# Trap-limited diffusivity of a mobile metal donor

**Student:** Chromium in boron-doped silicon has an interstitial diffusivity $D_i$. Adding boron doesn't change how an interstitial atom hops. So why should the chromium profile spread with any diffusivity other than $D_i$?

**Lecturer:** Because the profile counts all the chromium, and part of it is bound to boron. The claim to be proved is

$$D_{\rm eff}=\frac{D_i}{1+K N_A},$$

where $N_A$ is the total boron density and $K$ is the association constant of the pairs. These are the premises.

1. The acceptors are immobile, with uniform total density $N_A$. An unpaired acceptor carries charge $-e$.
2. An unpaired metal atom is an interstitial donor of charge $+e$ and diffusivity $D_i$. Its mobility obeys the Einstein relation $\mu_i=eD_i/k_BT$.
3. A donor and an acceptor form a neutral, immobile pair, reversibly, with at most one donor per acceptor.
4. The total metal density is much smaller than $N_A$.
5. Temperature is uniform, no field is applied, and no metal is lost to precipitates or surfaces in the region considered.
6. The crystal is locally neutral. Holes and electrons are nondegenerate and so mobile that they are in equilibrium among themselves at every instant.

Write $m$ for the density of unpaired metal, $s$ for that of pairs, $A=N_A-s$ for that of unpaired acceptors, and $C=m+s$ for the total metal. Everything varies along one coordinate $x$, and a flux is a number per area and time, positive towards $+x$.

## The split between free and paired metal

**Student:** And $K$ is defined how? I could write it as a dissociation constant and get the inverse.

**Lecturer:** As an association constant, with the dimension of a volume:

$$K=\frac{s}{mA}\quad\text{in equilibrium.}$$

Let $\alpha mA$ be the rate of pair formation per volume and $\nu s$ the rate of pair breaking. In equilibrium the two are equal, so $K=\alpha/\nu$.

Premise 4 lets us replace $A$ by $N_A$, because $s\le C$ gives $N_A-C\le A\le N_A$. Then $s=KN_Am$, and

$$C=m+s=(1+KN_A)\,m,\qquad \frac{m}{C}=\frac{1}{1+KN_A}.$$

That is the free fraction. It is the same at every point, since $N_A$ and $T$ are uniform.

**Student:** But a free atom disappears whenever it is captured. Doesn't the diffusion equation need a loss term?

**Lecturer:** The equation for $m$ does, and the equation for $s$ has the same term with the opposite sign:

$$\frac{\partial m}{\partial t}=-\frac{\partial j}{\partial x}-\alpha mA+\nu s,\qquad
\frac{\partial s}{\partial t}=\alpha mA-\nu s .$$

Add them, and the reaction terms cancel:

$$\frac{\partial C}{\partial t}=-\frac{\partial j}{\partial x}.$$

Here $j$ is the flux of the unpaired metal, since pairs don't move. Leave the electric field aside for a moment and put $j=-D_i\,\partial m/\partial x$. With $m=C/(1+KN_A)$,

$$\frac{\partial C}{\partial t}=\frac{D_i}{1+KN_A}\,\frac{\partial^2 C}{\partial x^2}.$$

The coefficient is $D_{\rm eff}$. The hopping of a free atom is unchanged, as you said. What has changed is the gradient that drives the flux: it is the gradient of $m$, which is smaller than that of $C$ by the factor $1+KN_A$.

## The electric field

**Student:** You left out the field. The free donors are charged, so a gradient of donors must disturb the holes, and the field could push the donors.

**Lecturer:** It does, so let us calculate it. Neutrality, with hole density $p$ and electron density $n$, reads

$$p+m=n+A.$$

Insert $A=N_A-s$ to get

$$p-n=N_A-s-m=N_A-C .$$

Both kinds of metal count equally here: a free donor adds a positive charge, and a pair removes a negative one.

By premise 6 the hole current vanishes. With field $\mathcal E$ and the Einstein relation for holes, drift balances diffusion when

$$\mathcal E=\frac{k_BT}{e}\,\frac{1}{p}\frac{\partial p}{\partial x}.$$

Equilibrium of the carriers also gives $pn=n_i^2$ with uniform $n_i$, so $\partial n/\partial x=-(n/p)\,\partial p/\partial x$. Differentiating $p-n=N_A-C$ then yields

$$\left(1+\frac np\right)\frac{\partial p}{\partial x}=-\frac{\partial C}{\partial x}
\quad\Rightarrow\quad
\frac1p\frac{\partial p}{\partial x}=-\frac{1}{p+n}\frac{\partial C}{\partial x}.$$

The drift flux of the free donors is

$$m\mu_i\mathcal E=D_i\,m\,\frac1p\frac{\partial p}{\partial x}=-D_i\,\frac{m}{p+n}\,\frac{\partial C}{\partial x}.$$

It has the same direction as the diffusion flux, so the field helps the metal spread.

**Student:** Then the formula is too small. By how much?

**Lecturer:** Compare the two fluxes. In the dilute split, diffusion contributes the coefficient $D_i/(1+KN_A)$ and drift contributes $D_i m/(p+n)$ with $m=C/(1+KN_A)$. Their ratio is

$$\frac{\text{drift}}{\text{diffusion}}=\frac{C}{p+n}\le\frac{C}{N_A-C},$$

because $p+n\ge p-n=N_A-C$. The ratio tends to zero with $C/N_A$. Thermally generated electrons and holes raise $p+n$ and reduce it further, so the argument doesn't need $n_i\ll N_A$.

## How dilute is dilute enough?

**Student:** You used $A\approx N_A$ before differentiating. A small error in a function can have a large derivative. And suppose $K$ is enormous: won't the metal use up the acceptors?

**Lecturer:** Keep the depletion of acceptors in full, then. From $s=Km(N_A-s)$,

$$s=\frac{KN_Am}{1+Km},\qquad A=\frac{N_A}{1+Km},\qquad C=m+\frac{KN_Am}{1+Km}.$$

The total $C$ rises steadily with $m$, so each $C$ belongs to one $m$. Differentiate $C$ with respect to $m$ and invert:

$$\frac{dm}{dC}=\frac{1}{1+\dfrac{KN_A}{(1+Km)^2}}=\frac{1}{1+KA^2/N_A}.$$

Let $r=C/N_A<1$. We know $N_A(1-r)\le A\le N_A$, whatever the value of $K$. Therefore

$$\frac{1}{1+KN_A}\le\frac{dm}{dC}\le\frac{1}{1+KN_A(1-r)^2}\le\frac{1}{(1-r)^2}\,\frac{1}{1+KN_A}.$$

The last step uses $1\ge(1-r)^2$ in the denominator. A large $K$ binds more of the metal, but it can't bind more acceptors than there are metal atoms. That is why premise 4 compares $C$ with $N_A$ and sets no limit on $K$.

**Student:** Now the field has to be compared with this corrected slope, not with the dilute one.

**Lecturer:** Yes. The complete flux is

$$j=-\mathcal D(C)\frac{\partial C}{\partial x},\qquad
\mathcal D(C)=D_i\left[\frac{dm}{dC}+\frac{m}{p+n}\right].$$

Use $m=C/(1+KA)$, the lower bound on $dm/dC$, and $p+n\ge N_A-C$. The ratio of the second term to the first then obeys

$$\frac{m/(p+n)}{dm/dC}\le\frac{C}{N_A-C}\,\frac{1+KN_A}{1+KA}\le\frac{r}{1-r}\,\frac{N_A}{A}\le\frac{r}{(1-r)^2}.$$

The middle step holds because $N_A\ge A$. Combining this with the bounds on the slope gives

$$D_{\rm eff}\le\mathcal D(C)\le D_{\rm eff}\,\frac{1}{(1-r)^2}\left[1+\frac{r}{(1-r)^2}\right].$$

Both sides meet at $D_{\rm eff}$ as $r\to0$. If $r$ is small at the peak of the profile, it is small everywhere, and $\mathcal D$ is then nearly uniform. It can be taken outside the derivative in $\partial C/\partial t=\partial(\mathcal D\,\partial C/\partial x)/\partial x$, which becomes the simple diffusion equation.

## Equilibrium in a profile that is still moving

**Student:** One thing still looks contradictory. You assume equilibrium between free and paired metal, yet the metal diffuses, so it isn't in equilibrium.

**Lecturer:** There are two equilibria. Pairing can be balanced at each point while the densities at different points still differ. Whether it is balanced follows from the rate equations, so let us solve them without assuming $s=KmA$.

As the metal density goes to zero at fixed profile shape, the terms $\alpha ms$ and the drift flux are of second order in that density. The other terms are of first order. To first order, then,

$$\frac{\partial m}{\partial t}=D_i\frac{\partial^2m}{\partial x^2}-am+\nu s,\qquad
\frac{\partial s}{\partial t}=am-\nu s,\qquad a=\alpha N_A .$$

Take a modulation on a uniform background, with both densities proportional to $\cos(kx)\,e^{-\lambda t}$. For the amplitudes $\hat m$ and $\hat s$ this gives

$$(D_ik^2+a-\lambda)\hat m-\nu\hat s=0,\qquad -a\hat m+(\nu-\lambda)\hat s=0 .$$

A nonzero solution requires a vanishing determinant:

$$P(\lambda)=\lambda^2-(D_ik^2+a+\nu)\lambda+\nu D_ik^2=0 .$$

**Student:** That has two decay rates. Diffusion has one.

**Lecturer:** Call them $\lambda_-<\lambda_+$. At $\lambda=a+\nu$ the polynomial has the value

$$P(a+\nu)=-aD_ik^2<0,$$

so $a+\nu$ lies between the roots. Hence $\lambda_+>a+\nu$: the fast mode dies out within a few times $1/(a+\nu)$.

The slow mode is the one that remains. The product of the roots is $\nu D_ik^2$, so $\lambda_-=\nu D_ik^2/\lambda_+$. Both roots are positive, so $\lambda_+$ is smaller than their sum:

$$a+\nu<\lambda_+<a+\nu+D_ik^2 .$$

Since $a/\nu=\alpha N_A/\nu=KN_A$, we have $\nu D_i/(a+\nu)=D_{\rm eff}$. Insert the two limits of $\lambda_+$:

$$\frac{D_{\rm eff}k^2}{1+\varepsilon}<\lambda_-<D_{\rm eff}k^2,\qquad \varepsilon=\frac{D_ik^2}{a+\nu}.$$

For $\varepsilon\ll1$ the modulation decays at the rate $D_{\rm eff}k^2$, which is what a diffusion equation with $D_{\rm eff}$ gives.

**Student:** And the pairing is balanced in that mode?

**Lecturer:** The second amplitude equation says

$$\frac{\hat s}{\hat m}=\frac{a}{\nu-\lambda_-}=\frac{KN_A}{1-\lambda_-/\nu}.$$

From $\lambda_-<D_{\rm eff}k^2$ follows $\lambda_-/\nu<\varepsilon$. So $\varepsilon\ll1$ also brings $\hat s/\hat m$ to its equilibrium value $KN_A$. Local equilibrium means that the reaction relaxes much faster than free metal diffuses over the length $1/k$. Since $\varepsilon$ grows with $k$, a profile that is a sum of modes meets the condition if its mode of largest $k$ does.

**Student:** Then faster capture must slow the metal more. It's caught more often.

**Lecturer:** Not at fixed $K$. Doubling $\alpha$ then means doubling $\nu$ as well, so an atom is caught twice as often and stays half as long. The free fraction $\nu/(a+\nu)$ is unchanged, and so is $D_{\rm eff}$. The rates enter $\varepsilon$, which decides whether equilibrium holds, while $K$ sets the diffusivity.

## A model for the association constant

**Student:** Where does the temperature come into $D_{\rm eff}$? The factor $k_BT$ cancelled in the drift term.

**Lecturer:** Through $D_i$ and $K$. For $K$ take a lattice model. There are $N_s$ interstitial sites per volume away from acceptors, and $Z$ sites next to each acceptor. A donor on one of these $Z$ sites has an energy lower by $E_b$. All other statistical factors are taken equal, and the sites are otherwise independent.

Let $\zeta$ be the statistical weight of a filled ordinary site relative to an empty one. Then

$$\frac{m}{N_s-m}=\zeta,\qquad \frac sA=Z\,\zeta\,e^{E_b/k_BT}.$$

The factor $Z$ counts the positions the donor can take beside one acceptor. Dividing the second relation by $m$, with $m\ll N_s$, gives

$$K=\frac{s}{mA}=\frac{Z}{N_s}\,e^{E_b/k_BT}.$$

With $E_b>0$, heating lowers $K$ and frees metal.

## Chromium in boron-doped silicon at 200 °C

**Student:** Put numbers in, and tell me which of them belong to silicon and which are invented.

**Lecturer:** The conditions are given, and the transport and pairing parameters are assumed. The result therefore belongs to the model.

| Quantity | Value | Status |
|---|---|---|
| Temperature | 200 °C | given |
| Boron density $N_A$ | 10¹⁷ cm$^{-3}$ | given |
| Peak total chromium $C$ | 10¹³ cm$^{-3}$ | given |
| Wavelength of the modulation | 2000 nm | given |
| Interstitial diffusivity $D_i$ | 3 × 10⁻¹³ cm$^2$/s | assumed |
| Binding energy $E_b$ | 0.5 eV | assumed |
| Sites beside an acceptor $Z$ | 4 | assumed |
| Interstitial site density $N_s$ | 5 × 10²² cm$^{-3}$ | assumed |
| Capture coefficient $\alpha$ | 10⁻¹⁸ cm$^3$/s | assumed |

The association constant is

$$K=\frac{Z}{N_s}e^{E_b/k_BT},$$

which comes to 1.69 × 10⁻¹⁷ cm$^3$. Multiplied by the boron density it gives $KN_A$ = 1.69. The free fraction of the chromium is 0.371, and

$$D_{\rm eff}=\frac{D_i}{1+KN_A}$$

is 1.11 × 10⁻¹³ cm$^2$/s.

**Student:** Check the two conditions before you trust that.

**Lecturer:** First, dilution. At the peak $r=C/N_A$ = 1.00 × 10⁻⁴. The bounds on $\mathcal D$ then allow it to exceed $D_{\rm eff}$ by at most a fraction 3.0 × 10⁻⁴, with acceptor depletion and the field both included.

Second, local equilibrium. The breaking rate is $\nu=\alpha/K$ = 0.0590 s$^{-1}$, and the capture rate is $\alpha N_A$ = 0.100 s$^{-1}$. With $k=2\pi/\text{wavelength}$, the ratio $\varepsilon$ is 0.00186. Both conditions are met in the model.

The amplitude of the modulation falls by a factor $e$ in the time $1/(D_{\rm eff}k^2)$ = 9098 s. The slow root of the full rate equations gives 9109 s. Without pairing the time would be $1/(D_ik^2)$ = 3377 s.

**Student:** So with twice the boron, the diffusivity halves.

**Lecturer:** It would if the 1 in the denominator could be dropped. Here $D_{\rm eff}$ changes by the factor

$$\frac{1+KN_A}{1+2KN_A},$$

which is 0.614. The 1 stands for the free chromium, and at this boron density it still counts.

Boron density $N_A$ is varied in the plot of $D_{\rm eff}$, with the temperature held at 200 °C, $D_i$ at 3 × 10⁻¹³ cm$^2$/s and $K$ at 1.69 × 10⁻¹⁷ cm$^3$. The curve leaves the level $D_i$ around $N_A=1/K$, which is 5.90 × 10¹⁶ cm$^{-3}$, and approaches $D_i/(KN_A)$ at higher boron densities. Only there does doubling the boron nearly halve the diffusivity.

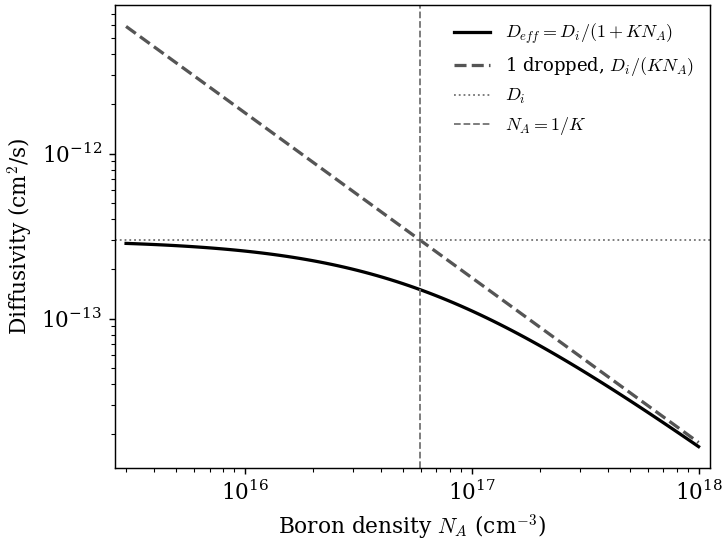

